**The result and its premises.** A gate oxide next to a graphene channel captures and releases electrons. Each captured electron changes both the carrier density and the mobility, and the two changes are correlated because they have one cause. For drain current $I$, gate voltage $V_G$ and transconductance $g_m=\partial I/\partial V_G\neq0$, the result is

$$\frac{S_I}{I^2}=\left(\frac{g_m}{I}\right)^2\left(1+\alpha_{sc}\,\mu\,C_{ox}\frac{I}{g_m}\right)^2S_{V_{fb}} .$$

Here $S$ denotes a one-sided spectral density, $C_{ox}$ the oxide capacitance per area and $\mu$ the mobility. The premises are:

- The channel is uniform, with length $L$ and width $W$. It has linear bands of velocity $v$ that meet at the Dirac energy $E_D$, with fourfold spin and valley degeneracy.
- Electrons (density $n$) and holes (density $p$) are in equilibrium at temperature $T$ with Fermi level $E_F$, and they share the mobility $\mu$. The drain voltage $V_D$ is small enough for linear conduction, so $I=(W/L)\,q\mu(n+p)V_D$ with $q>0$.
- $N_t$ is the density per area of trapped electrons, counted from a reference state. Their charge sits at the channel side of the oxide.
- Scattering rates add: $1/\mu=1/\mu_r+\alpha N_t$. The constants $\mu_r$ and $\alpha$ do not depend on $V_G$, and $\alpha$ carries a sign.
- Fluctuations are small and slow. First order suffices, and the channel follows the traps without delay.

With $\alpha$ in V s, the coefficient $\alpha_{sc}=\alpha/q$ has the unit V s/C.

**Comment 1: why one trap may be treated as a density.** A trap is a point, whereas $N_t$ is a uniform sheet. Let the local sheet conductivity $\sigma$ change by $\delta\sigma(\mathbf r)$. With potential $\phi$, the dissipated power gives the conductance $G$:

$$GV_D^2=\int\sigma|\nabla\phi|^2\,d^2r .$$

Its first variation contains $\int\delta\sigma|\nabla\phi|^2d^2r$ and $2\int\sigma\nabla\phi\cdot\nabla\delta\phi\,d^2r$. Integrate the second term by parts. It vanishes because $\nabla\cdot(\sigma\nabla\phi)=0$, because $\delta\phi=0$ at the contacts, and because no current crosses the side edges. The undisturbed field is $V_D/L$ and $G=\sigma W/L$, so

$$\frac{\delta G}{G}=\frac{1}{WL}\int\frac{\delta\sigma}{\sigma}\,d^2r .$$

Let the conductivity respond to trapped charge through a linear kernel that depends on the separation $\mathbf r-\mathbf r'$ and has a range short against $W$ and $L$. Integrating over $\mathbf r$ then leaves the integral of the kernel times the number of trapped electrons. That kernel integral is the response to a uniform sheet. One captured electron therefore acts on the current as $dN_t=1/(WL)$.

**Comment 2: why the captured electron is not counted twice.** The electron leaves the channel, and it also repels channel electrons. Both facts are contained in one charge balance, since the contacts hold the Fermi level and resupply the channel. Let $\eta=(E_F-E_D)/k_BT$. The gate charge per area balances the channel and trap charge, so it equals $q(n-p+N_t)$. The gate voltage is the sum of a constant $V_0$, the channel term and the oxide drop:

$$V_G=V_0+\frac{k_BT}{q}\eta+\frac{q(n-p+N_t)}{C_{ox}} .$$

Define $V_{fb}$ as the gate voltage at which $\eta=0$, where $n=p$. Then

$$V_{fb}=V_0+\frac{qN_t}{C_{ox}},\qquad dV_{fb}=+\frac{q}{C_{ox}}\,dN_t .$$

The carrier densities depend on $V_G$ and $N_t$ through the difference $V_G-V_{fb}$ alone.

How much charge does the channel itself lose? Define the quantum capacitance $C_q=q^2\,d(n-p)/dE_F$. At fixed $V_G$ the balance reads

$$0=\frac{q\,d(n-p)}{C_q}+\frac{q\,[d(n-p)+dN_t]}{C_{ox}}
\;\Rightarrow\;
d(n-p)=-\frac{C_q}{C_q+C_{ox}}\,dN_t .$$

The replacement $d(n-p)=-dN_t$ thus belongs to the limit $C_q\gg C_{ox}$. The flat-band form needs no such limit.

**Comment 3: where $g_m$ comes from, and which $g_m$ it is.** Write the current as $I=\mathcal I(u,N_t)$, where $u=V_G-V_{fb}$ and the second argument enters through the mobility. At frozen trap occupation $g_m=\partial\mathcal I/\partial u$. The total change at fixed $V_G$ is

$$dI=-g_m\,dV_{fb}+\left.\frac{\partial\mathcal I}{\partial N_t}\right|_u dN_t .$$

If traps refill while $V_G$ is swept, $N_t$ changes too, and the measured slope is no longer this partial derivative.

**Comment 4: the mobility term and its sign.** Differentiating $1/\mu=1/\mu_r+\alpha N_t$ gives $-d\mu/\mu^2=\alpha\,dN_t$, hence $d\mu/\mu=-\alpha\mu\,dN_t$. Since $I\propto\mu$ at fixed $u$,

$$\frac{dI}{I}=-\left(\frac{g_m}{I}\frac{q}{C_{ox}}+\alpha\mu\right)dN_t .$$

The sign of $\alpha$ follows from the trap's charge states if charged traps scatter and neutral ones do not. A trap that is neutral when empty becomes a scatterer on capture, so $\alpha>0$. A trap that is positive when empty ceases to scatter on capture, so $\alpha<0$. The flat-band shift has the same sign in both cases.

**Comment 5: why the amplitudes add before squaring.** Both terms multiply the same random quantity $dN_t$. Therefore

$$\frac{S_I}{I^2}=\left(\frac{g_m}{I}\frac{q}{C_{ox}}+\alpha\mu\right)^2S_{N_t},\qquad
S_{V_{fb}}=\left(\frac{q}{C_{ox}}\right)^2S_{N_t}.$$

Taking $(g_m/I)(q/C_{ox})$ out of the bracket, which requires $g_m\ne0$, yields the result stated at the start. The cross term $2\alpha\mu\,(g_m/I)(q/C_{ox})$ expresses the correlation. The unfactored form also holds at $g_m=0$.

**Comment 6: what replaces $1/N$ near the Dirac point.** The linear bands have the density of states $2|E-E_D|/(\pi\hbar^2v^2)$. Integration with the Fermi function gives

$$n=n_TF_1(\eta),\quad p=n_TF_1(-\eta),\quad n_T=\frac{2}{\pi}\left(\frac{k_BT}{\hbar v}\right)^2,\quad F_1(\eta)=\int_0^\infty\frac{t\,dt}{e^{t-\eta}+1}.$$

Differentiating under the integral and integrating by parts gives $F_1'(\eta)=\ln(1+e^{\eta})$. Hence

$$\frac{d}{d\eta}\left[F_1(\eta)+F_1(-\eta)\right]=\ln\frac{1+e^\eta}{1+e^{-\eta}}=\eta .$$

With $F_1(0)=\pi^2/12$, the total carrier density is

$$n+p=n_T\left(\frac{\pi^2}{6}+\frac{\eta^2}{2}\right).$$

The net density has the derivative

$$\frac{d(n-p)}{d\eta}=n_T\left[\ln(1+e^\eta)+\ln(1+e^{-\eta})\right]=2n_T\ln\left(2\cosh\frac{\eta}{2}\right).$$

Set $b=q^2n_T/(k_BT\,C_{ox})$. The gate equation of Comment 2 then gives

$$\frac{dV_G}{d\eta}=\frac{k_BT}{q}\left[1+2b\ln\left(2\cosh\frac{\eta}{2}\right)\right].$$

At frozen traps $\mu$ is constant, so $g_m/I$ is the logarithmic derivative of $n+p$. The number term, denoted $\kappa$, becomes

$$\kappa(\eta)\equiv\frac{g_m}{I}\frac{q}{C_{ox}}
=\frac{b}{n_T}\,
\frac{\eta}{\left(\dfrac{\pi^2}{6}+\dfrac{\eta^2}{2}\right)\left[1+2b\ln\left(2\cosh\dfrac{\eta}{2}\right)\right]} .$$

This function is odd. At $\eta=0$ the total density is stationary, because the change in electrons is balanced by the opposite change in holes. The number term vanishes there, and $S_I/I^2=(\alpha\mu)^2S_{N_t}$.

The strong-inversion form is recovered far from the Dirac point. Using $C_q=2bC_{ox}\ln(2\cosh(\eta/2))$,

$$\kappa=\frac{1}{n+p}\;\frac{\eta}{2\ln(2\cosh(\eta/2))}\;\frac{C_q}{C_q+C_{ox}} .$$

For $|\eta|\gg1$ and $C_q\gg C_{ox}$, the last two factors tend to $\pm1$ and $1$. With $N$ the majority-carrier density,

$$\frac{dI}{I}=-\left(\pm\frac1N+\alpha\mu\right)dN_t ,$$

where the upper sign holds for electrons and the lower for holes. The sign before $1/N$ is set by the carrier type, and the sign of $\alpha$ by the trap type.

**Comment 7: why $S_{V_{fb}}$ can stay constant during a gate sweep.** Let a trap have mean occupation $\theta$ and relaxation time $\tau$, with memoryless capture and emission. Its occupation is 0 or 1, so the variance is $\theta(1-\theta)$ and the autocovariance is $\theta(1-\theta)e^{-|t|/\tau}$. At frequency $f$, with $\omega=2\pi f$, the one-sided spectrum is

$$4\theta(1-\theta)\int_0^\infty e^{-t/\tau}\cos\omega t\,dt=\theta(1-\theta)\frac{4\tau}{1+\omega^2\tau^2}.$$

Now take independent traps with density $D_t$ per volume and energy, uniform in both. Let $\tau=\tau_0e^{z/\lambda}$ depend on the depth $z$ alone. With $\theta$ a Fermi function of the trap energy, $\int\theta(1-\theta)\,dE=k_BT$. Since $dz=\lambda\,d\tau/\tau$, the depth integral is

$$\int_0^\infty\frac{4\lambda\,d\tau}{1+\omega^2\tau^2}=\frac{2\pi\lambda}{\omega}=\frac{\lambda}{f},$$

in the limit where the shortest $\tau$ lies far below $1/\omega$ and the longest far above it. The sum over traps contributes a factor $WL$, and conversion from number to density contributes $1/(WL)^2$:

$$S_{N_t}=\frac{D_t\,k_BT\,\lambda}{WL\,f},\qquad S_{V_{fb}}=\frac{q^2D_t\,k_BT\,\lambda}{WL\,C_{ox}^2\,f}.$$

Neither expression contains $\eta$. The uniform energy distribution is what keeps $S_{V_{fb}}$ constant when the gate moves the Fermi level.

**Comment 8: what is linear in $I/g_m$.** Refer the noise to the gate by $S_{V_G}=S_I/g_m^2$. Taking the positive root gives

$$\sqrt{S_{V_G}}=\sqrt{S_{V_{fb}}}\left|1+\alpha_{sc}\mu C_{ox}\frac{I}{g_m}\right| .$$

For constant $S_{V_{fb}}$ and $\alpha_{sc}\mu$, this is a straight line in the signed variable $I/g_m$ wherever the bracket keeps its sign. For $I>0$ the electron side has $g_m>0$ and the hole side $g_m<0$. At the Dirac point $I/g_m$ diverges, and so does $S_{V_G}$ if $\alpha\neq0$, while $S_I$ stays finite.

For $\alpha>0$ the two terms oppose each other on the hole side. There $|\kappa|$ is continuous and tends to zero both at $\eta=0$ and for $\eta\to-\infty$. If $\alpha\mu$ lies below the maximum of $|\kappa|$, the condition $|\kappa|=\alpha\mu$ is met at least twice, and the first-order noise vanishes at those points.

This cancellation requires one common $\alpha$. Suppose independent traps with $+\alpha$ and $-\alpha$ each supply half of $S_{N_t}$. Their spectra add, the cross terms cancel, and

$$\frac{S_I}{I^2}=(\kappa^2+\alpha^2\mu^2)\,S_{N_t}.$$

Then $S_{V_G}$ is linear in $(I/g_m)^2$, and its square root is not linear in $I/g_m$ for $\alpha\ne0$.

**Comment 9: a model graphene transistor in numbers.** Take $T=300$ K, $W=1000$ nm, $L=1000$ nm and $f=10$ Hz. The following parameters are assumed:

- band velocity $v=10^{6}$ m/s and mobility $\mu=5000$ cm²/(V s)
- oxide thickness 20 nm and relative permittivity 4
- $\alpha=2 \times 10^{-16}$ V s for all traps
- $D_t=10^{18}$ cm⁻³ eV⁻¹ and $\lambda=0.1$ nm

They give $C_{ox}=0.177$ µF/cm², $n_T=9.82 \times 10^{10}$ cm⁻² and $b=3.44$. The scattering term is $\alpha\mu=1.00 \times 10^{-12}$ cm². The trap spectra are $S_{N_t}=2.59 \times 10^{15}$ cm⁻⁴ Hz⁻¹ and $S_{V_{fb}}=2.12 \times 10^{-9}$ V²/Hz.

Compare the Dirac point with the two points $\eta=\pm2$. The third column is the relative current step when one electron is captured.

| Position | $\kappa$ (cm²) | $\Delta I/I$ | $S_I/I^2$ (Hz⁻¹) |
|---|---:|---:|---:|
| Hole side | −2.20 × 10⁻¹² | 1.20 × 10⁻⁴ | 3.70 × 10⁻⁹ |
| Dirac point | 0 | −1.00 × 10⁻⁴ | 2.59 × 10⁻⁹ |
| Electron side | 2.20 × 10⁻¹² | −3.20 × 10⁻⁴ | 2.64 × 10⁻⁸ |

On the hole side at this position the number term exceeds the scattering term, so capture raises the current. At the other two positions capture lowers it. The ratio of electron-side to hole-side noise is 7.14, although the carrier densities are mirror images.

At the two outer positions $I/g_m=\pm0.412$ V, and the slope coefficient is $\alpha_{sc}\mu C_{ox}=1.11$ V⁻¹. The bracket in the linear law is therefore 1.46 on the electron side and 0.545 on the hole side. Squaring and multiplying by $S_{V_{fb}}$ gives $S_{V_G}=4.48 \times 10^{-9}$ and $6.28 \times 10^{-10}$ V²/Hz, respectively.

Solving $\kappa(\eta)=-\alpha\mu$ gives noise zeros at $\eta=-0.281$ and $\eta=-3.94$. The one nearer the Dirac point lies at $V_G-V_{fb}=-0.0420$ V. In this model the first-order noise thus vanishes beside the Dirac point on the hole side, while at the Dirac point the mobility term keeps it finite.

The plot below shows $S_I/I^2$ against $\eta$ at $T=300$ K and $f=10$ Hz, with $|\alpha|\mu=1.00 \times 10^{-12}$ cm² and the other parameters as above, for one common $\alpha$ and for the equal mixture of $+\alpha$ and $-\alpha$ from Comment 8. With a common $\alpha$ the noise is much larger on the electron side and falls to zero at the two marked positions on the hole side. The mixture gives a symmetric curve without zeros, and the two curves meet at the Dirac point.

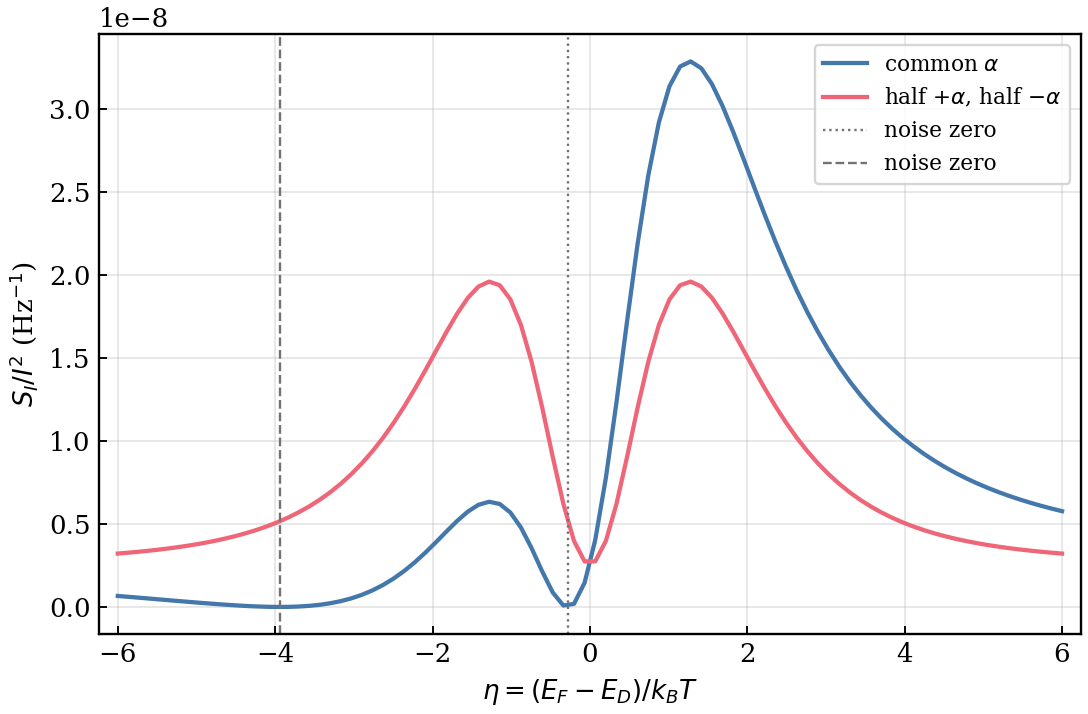

